# Laplace expansion and the energy of strongly orthogonal groups

## Statement

Let $N$ electrons of mass $m$ have the Hamiltonian $H=\sum_i h(i)+\sum_{i<j}g/r_{ij}$, with $g=e^2/4\pi\varepsilon_0$. Here $h$ contains the kinetic energy and the attraction to all nuclei. The nuclei are fixed and their mutual repulsion is omitted. Arguments $1,2,\dots$ comprise position and spin.

Each group $R$ has a normalised antisymmetric function $\Phi_R$ of $N_R$ electrons. Different groups are **strongly orthogonal**:

$$\int\Phi_R^*(1,2,\dots)\,\Phi_S(1,2',\dots)\,d1=0$$

for all values of the remaining arguments. For two groups,

$$\Psi=\binom{N}{N_R}^{-1/2}\sum_P(-1)^P\,P\,\Phi_R\Phi_S$$

is antisymmetric and normalised. The sum runs over shuffles, the permutations that keep the labels within each group in ascending order. For any number of groups the binomial becomes $N!/\prod_R N_R!$, and

$$E=\sum_R E_R+\sum_{R<S}(J_{RS}-K_{RS}),$$

$$J_{RS}=g\iint\frac{\gamma_R(1,1)\gamma_S(2,2)}{r_{12}}\,d1\,d2,\qquad K_{RS}=g\iint\frac{\gamma_R(1,2)\gamma_S(2,1)}{r_{12}}\,d1\,d2.$$

$E_R$ is the expectation value in $\Phi_R$ of the $N_R$-electron Hamiltonian, and $\gamma_R(1,1')=N_R\int\Phi_R(1,2,\dots)\Phi_R^*(1',2,\dots)\,d2\cdots dN_R$ is the one-particle density matrix.

## Two closed shells: dimensional analysis

Model each of two ions by one doubly occupied orbital $\chi_i=(\pi b_i^2)^{-3/4}e^{-r_i^2/2b_i^2}$, with $r_i$ measured from its centre. The centres are $d$ apart, and $b_R\le b_S$. Define

$$\ell^2=b_R^2+b_S^2,\qquad x=\frac d\ell,\qquad \eta=\frac{2b_Rb_S}{\ell^2}.$$

The overlap is $s=\eta^{3/2}e^{-x^2/2}$; assume $s<1$ and put $w=s^2/(1-s^2)$. Symmetric orthogonalisation,

$$\varphi_R=u\chi_R+v\chi_S,\quad \varphi_S=v\chi_R+u\chi_S,\quad u,v=\tfrac12\left[(1+s)^{-1/2}\pm(1-s)^{-1/2}\right],$$

makes the two pairs strongly orthogonal. It raises the kinetic part of $E_R+E_S$ by $\Delta T$.

The energy scales are $\epsilon_T=\hbar^2/m\ell^2$ and $\epsilon_C=g/\ell$. Their ratio is $\epsilon_C/\epsilon_T=\ell/a_0$, with $a_0=\hbar^2/mg$, so the dimensionless parameters are $x$, $\eta$ and $\ell/a_0$. Dropping the group indices on $J$ and $K$,

$$\Delta T=2\epsilon_T\,w\,(x^2+x_c^2),\qquad x_c^2=3(\eta^{-2}-1),$$

$$J=4\epsilon_C\,(U_{RS}-wq+w^2t),\qquad K=2\epsilon_C\,w(1+w)\,t,$$

where

$$t=U_{MM}+\tfrac14(U_{RR}+U_{SS})+\tfrac12U_{RS}-U_{MR}-U_{MS},$$

$$q=U_{MR}+U_{MS}-\tfrac14(U_{RR}+U_{SS})-\tfrac32U_{RS},$$

$$U_{ij}=\frac{\ell}{D_{ij}}\operatorname{erf}\frac{D_{ij}}{\sqrt{b_i^2+b_j^2}},\qquad U_{ii}=\sqrt{\frac2\pi}\,\frac{\ell}{b_i}.$$

The index $M$ labels the overlap cloud, of width $b_M=\eta\ell/\sqrt2$. The distances are $D_{RS}=d$, $D_{MR}=db_R^2/\ell^2$ and $D_{MS}=db_S^2/\ell^2$.

## Limits and crossovers

**Large separation.** At fixed $\eta$, let $x\gg x_f=\ell\sqrt{b_R^2+b_M^2}/b_R^2$ and put $\lambda=\sqrt{(1+\eta)/2}$. Then

$$\Delta T=2\epsilon_T s^2(x^2+x_c^2)\,[1+s^2+O(s^4)],$$

$$K\simeq2\epsilon_Cs^2\left[\frac{2+\lambda}{\eta\sqrt\pi}-\frac{8-\eta^2}{2\eta^2x}\right],$$

$$J-\frac{4g}{d}=4\epsilon_Cs^2\left[\frac{\lambda}{\eta\sqrt\pi}-\frac{8-3\eta^2}{2\eta^2x}+O(x^{-2})\right].$$

**Small separation, equal widths.** For $\eta=1$ and $x\ll1$,

$$\Delta T=2\epsilon_T\left[1-\tfrac12x^2+O(x^4)\right],\qquad K=\frac{3\epsilon_C}{20\sqrt\pi}\left[1-\tfrac{25}{84}x^2+O(x^4)\right].$$

**Nearly equal widths.** When $x^2$ and $1-\eta$ are both small,

$$\Delta T\simeq2\epsilon_T\,\frac{x^2+6(1-\eta)}{x^2+3(1-\eta)}.$$

The limits do not commute: taking $\eta\to1$ first gives $2\epsilon_T$, and taking $x\to0$ first gives $4\epsilon_T$. The midpoint lies at $x^2=3(1-\eta)$.

The full $\Delta T/\epsilon_T$ is compared with this approximation as a function of $x$, for an assumed $b_S$ = 0.8 Å and several widths $b_R\le b_S$. For nearly equal widths, $\Delta T$ steps down from about $4\epsilon_T$ towards the equal-width curve, which starts at $2\epsilon_T$, and the step moves to smaller $x$ as $\eta\to1$. The approximation follows the step but misses the further fall that comes from the decay of the overlap once $x$ is no longer small.

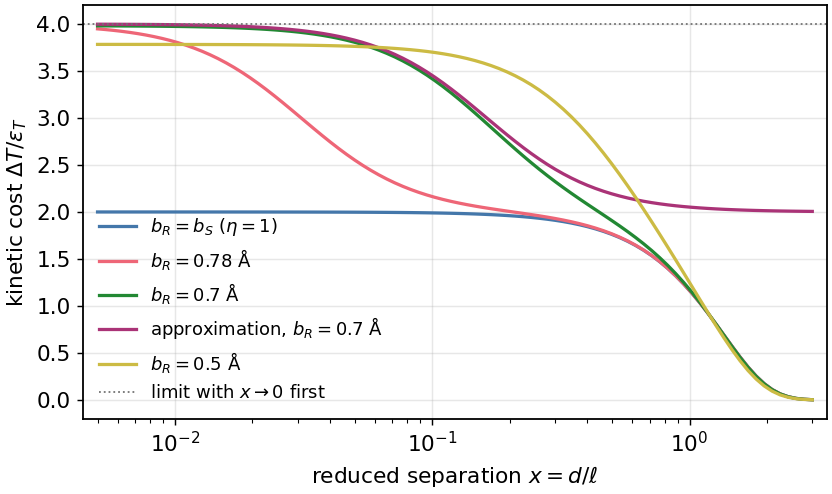

**One compact ion.** For $\eta\to0$ at fixed $x$, with $c_0=(2+1/\sqrt2-4/\sqrt3)/\sqrt\pi$,

$$\Delta T=6\epsilon_T\,\eta\,e^{-x^2}\left[1+\eta^2\left(\tfrac13x^2-1\right)+O(\eta^3)\right],$$

$$K=2\epsilon_C\,\eta^2e^{-x^2}\left[c_0+\eta\left(\frac1{\sqrt{8\pi}}-\frac{\operatorname{erf}x}{2x}\right)+O(\eta^2)\right].$$

For any $\eta$, the width-mismatch term $x_c^2$ in $\Delta T$ exceeds the separation term when $x<x_c$.

**Overall size.** At fixed $x$ and $\eta$, $\Delta T\propto\ell^{-2}$ and $J,K\propto\ell^{-1}$. Hence

$$\frac{K}{\Delta T}=\frac{\ell}{\ell_*},\qquad \ell_*=a_0\,\frac{x^2+x_c^2}{(1+w)\,t}.$$

The kinetic cost exceeds the exchange term for $\ell<\ell_*$.

## Numbers for a LiF pair

Rock-salt LiF has the room-temperature lattice constant $a$ = 4.028 Å (compiled value, *Compression behavior of lithium fluoride*, NSF PAR), so nearest neighbours are $d=a/2$ = 2.014 Å apart. Assume $b_R$ = 0.3 Å for the Li⁺ shell and $b_S$ = 0.8 Å for one pair representing the outer shell of F⁻. The following values belong to this model.

| Quantity | Value |
|---|---|
| $\ell$ | 0.854 Å |
| $x$ | 2.36 |
| $\eta$ | 0.658 |
| $s$ | 0.0331 |
| $\Delta T$ | 0.218 eV |
| $4g/d$ | 28.60 eV |
| $J$ | 28.51 eV |
| $K$ | 0.0163 eV |

The pair lies above $x_c$ = 1.98 but below $x_f$ = 4.73, so the table uses the unexpanded formulas. The size crossover is $\ell_*$ = 11.4 Å, giving $K/\Delta T$ = 0.0750. At fixed widths, $dw/dx=-2xw(1+w)$ gives the local exponent

$$n=-\frac{d\ln\Delta T}{d\ln x}=2x^2\left[1+w-\frac1{x^2+x_c^2}\right],$$

which here equals 9.95.

## Proofs

**Factorisation.** Every permutation is uniquely a shuffle times permutations within the groups. Each of the latter, multiplied by its sign, reproduces $\Phi_R\Phi_S$. The antisymmetriser therefore reduces to $\binom N{N_R}$ signed shuffles. When both functions are determinants, this is Laplace's expansion in complementary minors.

**Energy.** For a permutation-symmetric operator $O$, all shuffles of the bra contribute equally and cancel the normalising factor:

$$\langle\Psi|O|\Psi\rangle=\sum_P(-1)^P\langle\Phi_R\Phi_S|O|P\,\Phi_R\Phi_S\rangle.$$

A shuffle that exchanges $k$ electrons each way puts $2k$ coordinates in different groups in bra and ket. Integrating over any of these on which the operator does not act gives zero. The norm and the one-electron terms thus retain $k=0$, and $\langle\Psi|\Psi\rangle=1$.

For $H$, the $k=0$ term gives $E_R+E_S+J_{RS}$. The operator $g/r_{ij}$ also admits the $k=1$ shuffle exchanging $i$ and $j$, which by antisymmetry acts as a transposition with a minus sign. Each of these $N_RN_S$ terms contributes $-K_{RS}/N_RN_S$. With more groups, a pair operator still permits at most two displaced coordinates, so the interactions add pairwise.

**Gaussian integrals.** The kinetic matrix elements of the $\chi_i$ obey $T_{RR}+T_{SS}=3\epsilon_T/\eta^2$ and $T_{RS}=\tfrac12\epsilon_Ts(3-x^2)$. Insert them in

$$\Delta T=2\,\frac{s^2(T_{RR}+T_{SS})-2sT_{RS}}{1-s^2}.$$

Let $\rho_i$ be the normalised density proportional to $e^{-r_i^2/b_i^2}$. Completing the square gives $\chi_R\chi_S=s\rho_M$. With $\tau=\rho_M-\tfrac12(\rho_R+\rho_S)$,

$$\varphi_R\varphi_S=\sqrt{w(1+w)}\,\tau,\qquad \varphi_{R,S}^2=\tfrac12(\rho_R+\rho_S)-w\tau\pm\tfrac12\sqrt{1+w}\,(\rho_R-\rho_S).$$

Write $(\cdot|\cdot)$ for the Coulomb energy of two densities. Spin summation gives $J=4(\varphi_R^2|\varphi_S^2)$ and $K=2(\varphi_R\varphi_S|\varphi_R\varphi_S)$. Fourier transformation gives $(\rho_i|\rho_j)=\epsilon_CU_{ij}$, and the stated forms follow.

**Expansions.** For $x\gg x_f$ every error function approaches unity with a Gaussian remainder, so $U_{RS}\simeq1/x$ and $U_{MR}+U_{MS}\simeq4/\eta^2x$. The self-terms are $U_{MM}=2/(\eta\sqrt\pi)$ and $U_{RR}+U_{SS}=4\lambda/(\eta\sqrt\pi)$.

For $\eta=1$ the error-function series gives $t=(2/\sqrt\pi)(3x^4/80-5x^6/448+\dots)$, while $w(1+w)=x^{-4}[1+O(x^4)]$. Near $\eta=1$ and $x=0$, $1/w\simeq x^2+3(1-\eta)$ and $x_c^2\simeq6(1-\eta)$.

For $\eta\to0$, $w=\eta^3e^{-x^2}[1+O(\eta^3)]$. Up to relative order $\eta^2$, $b_R=\eta\ell/2$, $U_{MR}=4/(\eta\sqrt{3\pi})$, $U_{SS}=\sqrt{2/\pi}$ and $U_{MS}=\operatorname{erf}(x)/x$. Substitution gives the compact-ion limits.